ANOMALOUS MOMENT IN THE 2P DOUBLET OF B⁴⁺: THE SIGN OF κ

Conventions
- ħ = c = 1; V = −Zα/r; m = electron mass; fixed point nucleus until the last section.
- a = α/2π (one-loop anomalous moment); 𝓔 = (Zα)⁴m.
- Order kept: (Zα)⁴, first order in a.
- κ is defined on the upper spinor φ by (σ·L + 1)φ = −κφ.
- Splitting Δ = E(2P₃/₂) − E(2P₁/₂). For a = 0, Δ₀ = 𝓔/[2n³l(l+1)] = 𝓔/32.

WRONG ATTEMPT (the answer is false)
W1. Pauli-term shift for l > 0: δE = −a𝓔/[n³κ(2l+1)].
W2. Put κ = j + ½ for both levels: κ = 2 for 2P₃/₂, κ = 1 for 2P₁/₂.
W3. δE₃/₂ = −a𝓔/48, δE₁/₂ = −a𝓔/24.
W4. Difference +a𝓔/48 = (2/3)aΔ₀, so Δ = Δ₀(1 + 2a/3). WRONG.

Symptom
- Weighted sum from W3: 4δE₃/₂ + 2δE₁/₂ = −a𝓔/6.
- For l > 0 the perturbation is a radial function times σ·L (derived below). σ·L has zero trace over the six 2P states, so the sum must vanish.

Faulty line: W2
- j + ½ is |κ|, not κ.
- j = l + ½: σ·L = l, so κ = −(l+1).
- j = l − ½: σ·L = −(l+1), so κ = +l.
- Hence 2P₃/₂ has κ = −2; 2P₁/₂ keeps κ = 1.

Mended derivation
1. Pauli term: H_P = −(ia/2m) γ·∇V. Lower spinor to leading order: χ = (σ·p)φ/2m.
2. Eliminating χ gives the effective operator
   (a/4m²)[∇²V + 2σ·(∇V × p)].
   ∇²V is a delta function at r = 0, with zero expectation value for l > 0. Since ∇V × p = (Zα/r³)L,
   H_a = (aZα/2m²r³) σ·L.
3. ⟨r⁻³⟩ = 2(Zαm)³/[n³l(l+1)(2l+1)] and σ·L = −(κ+1) give
   δE = −a𝓔(κ+1)/[n³l(l+1)(2l+1)].
4. Both values of κ satisfy κ(κ+1) = l(l+1), so
   δE = −a𝓔/[n³κ(2l+1)], which is W1.
5. With the right κ: δE₃/₂ = +a𝓔/48, δE₁/₂ = −a𝓔/24. The weighted sum is now zero.
6. Difference: a𝓔/16 = 2aΔ₀. Therefore
   Δ = Δ₀(1 + 2a) = Δ₀(1 + α/π).

Size of the error, Z = 5
- Δ₀/h = 6843.3 GHz.
- Right anomalous part: 2aΔ₀/h = 15.9 GHz.
- Wrong anomalous part: (2/3)aΔ₀/h = 5.30 GHz.
- Wrong minus right: −(4/3)aΔ₀/h = −10.6 GHz. Two thirds of the correction is lost, all of it through the sign of the 2P₃/₂ shift.

Which way does each 2P level move as the anomalous moment is turned on? The plot shows the shifts δE/h for Z = 5 and a fixed nucleus, with a treated as a free parameter and its one-loop value α/2π marked. With the right κ, 2P₃/₂ rises while 2P₁/₂ falls twice as far; with the wrong κ both levels fall, and the gap between their shifts is only a third of the right one.

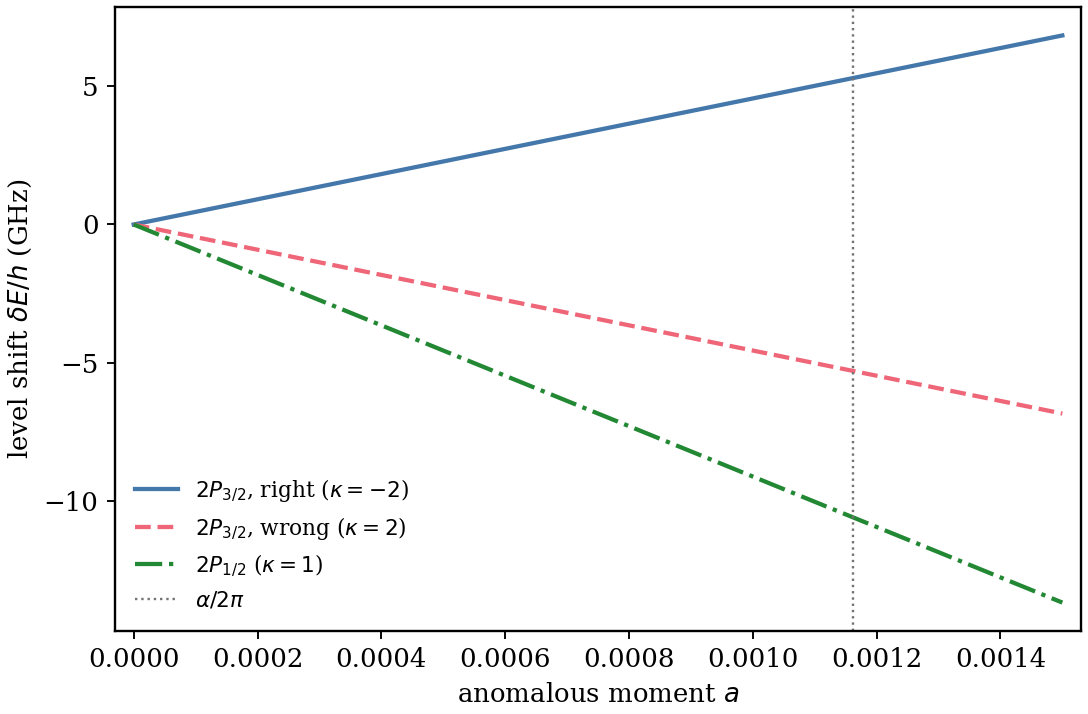

Recoil
- Nuclear mass M, nuclear spin left out, m_r = mM/(m+M). The Breit spin-orbit operator is
  (Zα/r³)[(1+2a)/(2m²) + (1+a)/(mM)] L·S.
- ⟨r⁻³⟩ now carries m_r³, and L·S differs by l + ½ between the levels:
  Δ = (Zα)⁴m_r³[(1+2a)/m² + 2(1+a)/(mM)]/[2n³l(l+1)].
- The part linear in a is 2aΔ₀(m_r/m)², because m_r(1 + m/M) = m.
- For M = 11 amu, recoil lowers Δ/h by 0.343 GHz.